Worked problem: LiH³⁺ by Jaffé's series and two continued fractions

Problem. One nonrelativistic electron moves between fixed point nuclei of charge numbers Za = 3 (Li) and Zb = 1 (H), R = 0.1 nm apart. Derive the quantisation conditions, find the ground-state electronic energy E, and compare the total energy with that of Li²⁺(1s) + H⁺. Use a₀ = 0.0529177 nm and Eh = 27.2114 eV.

Solution

1. Separation. With electron–nucleus distances ra, rb,

H/Eh = −a₀²∇²/2 − a₀(Za/ra + Zb/rb).

Take ξ = (ra + rb)/R ≥ 1, η = (ra − rb)/R in [−1, 1], and azimuth φ. Then

Za/ra + Zb/rb = 2[(Za + Zb)ξ − (Za − Zb)η]/[R(ξ² − η²)].

For ψ = X(ξ)Y(η)exp(±imφ), with integer m ≥ 0 and separation constant A, the prolate spheroidal Laplacian gives

[(ξ² − 1)X′]′ + [A + aξ − p²ξ² − m²/(ξ² − 1)]X = 0,
[(1 − η²)Y′]′ + [−A − bη + p²η² − m²/(1 − η²)]Y = 0,

where a = (Za + Zb)R/a₀, b = (Za − Zb)R/a₀ and E = −2p²(a₀/R)²Eh, p > 0.

2. The ξ equation. Put

X = (ξ² − 1)^(m/2) (ξ + 1)^σ exp(−pξ) f(x),
x = (ξ − 1)/(ξ + 1), σ = a/(2p) − m − 1.

Then

x(1 − x)²f″ + [m + 1 − 2(1 + 2p − σ)x + (1 − 2σ − m)x²]f′ + [σ(σ + m)x − β₀]f = 0,

with β₀ = p² − A − 2pσ − (m + 1)(m + σ). Inserting f = Σ gₜxᵗ, g₋₁ = 0, gives

αₜgₜ₊₁ − βₜgₜ + γₜgₜ₋₁ = 0,
αₜ = (t + 1)(t + m + 1),
βₜ = β₀ + 2t(t + 2p − σ),
γₜ = (t − 1 − σ)(t − 1 − σ − m).

At large t, gₜ₊₁/gₜ ≈ 1 + k/√t requires k² = 4p. For k = +2√p, gₜ grows as exp(4√(pt)) and f as exp(2pξ), up to powers, so X cannot be normalised. Bound states take the minimal solution, gₜ₊₁/gₜ ≈ 1 − 2√(p/t). By Pincherle's theorem its ratios follow by iterating gₜ/gₜ₋₁ = γₜ/(βₜ − αₜgₜ₊₁/gₜ). The t = 0 equation becomes

β₀ = α₀γ₁/(β₁ − α₁γ₂/(β₂ − …)).  (1)

3. The η equation. Since b ≠ 0, Y has no parity: even and odd Legendre functions mix. Put Y = exp(−pη) Σ cₗPₗ, with Pₗ ≡ Pₗᵐ(η), l ≥ m. Legendre's equation and

(2l + 1)ηPₗ = (l − m + 1)Pₗ₊₁ + (l + m)Pₗ₋₁,
(2l + 1)(1 − η²)Pₗ′ = (l + 1)(l + m)Pₗ₋₁ − l(l − m + 1)Pₗ₊₁

give

uₗcₗ₊₁ − vₗcₗ + wₗcₗ₋₁ = 0,
uₗ = (l + m + 1)[2p(l + 1) + b]/(2l + 3),
vₗ = p² − A − l(l + 1),
wₗ = (l − m)(b − 2pl)/(2l − 1).

At large l, cₗ₊₁/cₗ behaves as −l/p (divergent) or p/l (minimal). Convergence requires

vₘ = uₘwₘ₊₁/(vₘ₊₁ − uₘ₊₁wₘ₊₂/(vₘ₊₂ − …)).  (2)

4. Numbers. Here R/a₀ = 1.88973, a = 7.55890 and b = 3.77945. The ground state is nodeless, so m = 0. At each p, Sturm–Liouville ordering selects the smallest root A of (1) and the largest of (2). Cut both fractions after index 12 and equate these roots by secant steps in p.

The two roots A both rise with p, that of (1) more steeply than that of (2), and they cross at p = 2.9974, A = 7.1543, where one separation constant serves both the ξ and the η equation. The curves are drawn for m = 0 and R = 0.1 nm. Both are nearly straight over this range, so the secant steps converge quickly.

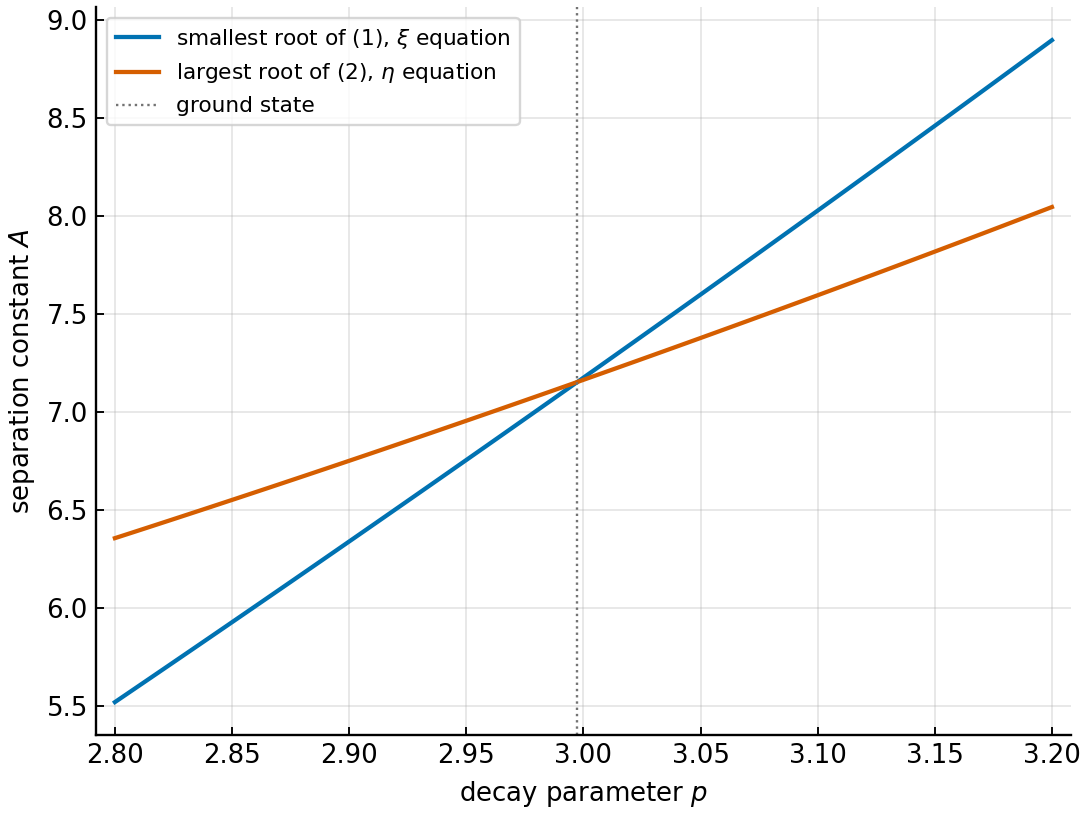

step | p | A from (1) | A from (2)
trial | 2.90000 | 6.34073 | 6.75235
trial | 3.10000 | 8.02846 | 7.59669
first | 2.99761 | 7.15609 | 7.15520
third | 2.99740 | 7.15432 | 7.15432

At the crossing σ = 0.2609, g₁/g₀ = β₀/α₀ = 0.00508 and c₁/c₀ = v₀/u₀ = 0.562. The electronic energy is

E = −2(2.99740/1.88973)² Eh = -5.0318 Eh = -136.92 eV.

Adding the nuclear repulsion ZaZb(a₀/R)Eh = 43.20 eV gives a total of -93.72 eV. Separated Li²⁺(1s) + H⁺ has −Za²Eh/2 = -122.45 eV. At this distance LiH³⁺ lies 28.73 eV above its fragments.